Suppose the on-site repulsion is fixed at $U=0.10$ hartree. How small can the hopping $w$ become before second-order perturbation theory gives the spin response the wrong sign? No curve is drawn against $w$, but a scaled plot contains the answer.

The system is a model with two sites and two electrons. A weak field pushes up-spin and down-spin electrons towards opposite sites, and the response is the change of this staggered spin per unit field. The solid curves come from closed-shell Hartree–Fock plus its second-order correction (HF + MP2), the dashed one from the exact ground state.

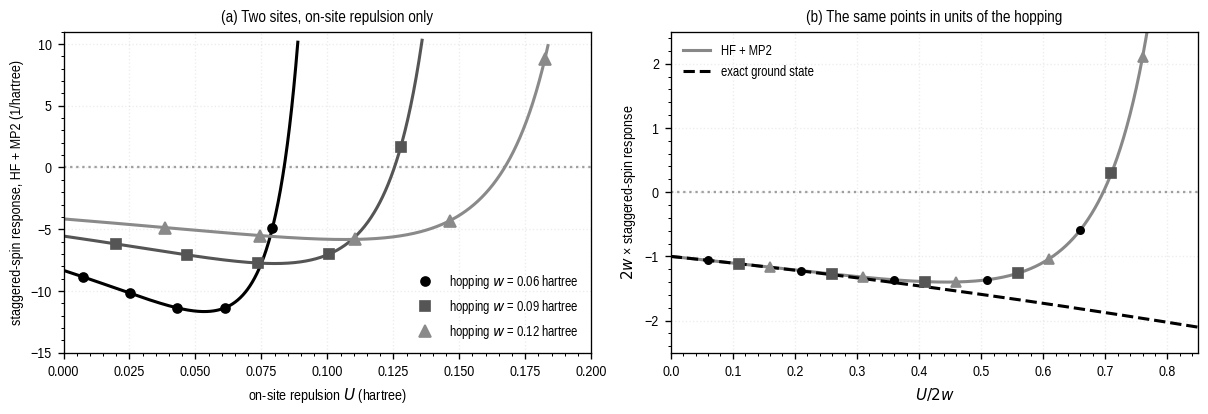

**1. Bracket the answer.** In panel (a), compare where the curves cross the dotted zero line. The black curve crosses it to the left of $U=0.10$, the dark grey one to the right. The hopping whose curve crosses exactly at $0.10$ lies between their two values of $w$.

**2. Test the scaling.** The model has only two energies, $U$ and $w$. The response has units of 1/energy, so multiplied by $2w$ it can depend only on $U/2w$. Check this at the lowest point of the black curve: $-11.7\times0.12\approx-1.4$. Do the same for the light grey curve, with $2w=0.24$, and compare both products with the minimum in panel (b). A third fixed energy, such as an offset between the sites, would in general spoil this agreement.

**3. Convert into your units.** In panel (b), read where the solid curve crosses the dotted line, and call that position $x_0$. Every hopping shares it, so

$$w=\frac{U}{2x_0}.$$

With $U=0.10$ hartree you should get about $0.07$ hartree, inside the bracket from step 1. Just below this hopping, the calculated response is positive. An exact ground state can't do that: its energy is a concave function of the field strength, so its response is never positive.

**4. Ask what the zero means.** Stay at $x_0$ and drop to the dashed curve. To turn that reading into a response for your system, divide by $2w=U/x_0$, about $0.14$ hartree. The result is near $-13$ per hartree. So the two spins are far from indifferent to the field at the point where HF + MP2 reports no response. The zero is a cancellation: the Hartree–Fock part is negative, and the second-order part has grown positive enough to match it.

**5. Look for the earlier warning.** From $x_0$, follow the solid curve down and to the left until it reaches its minimum. Between that minimum and $x_0$, stronger repulsion weakens the calculated response, while the dashed curve keeps descending. The trend is therefore wrong well before the sign is.

**Now you:** for $w=0.10$ and $U=0.10$ hartree, by how much does HF + MP2 miss the exact response? Find $U/2w$, read the vertical gap between the two curves there, and divide by $2w$. You should find roughly 1 per hartree.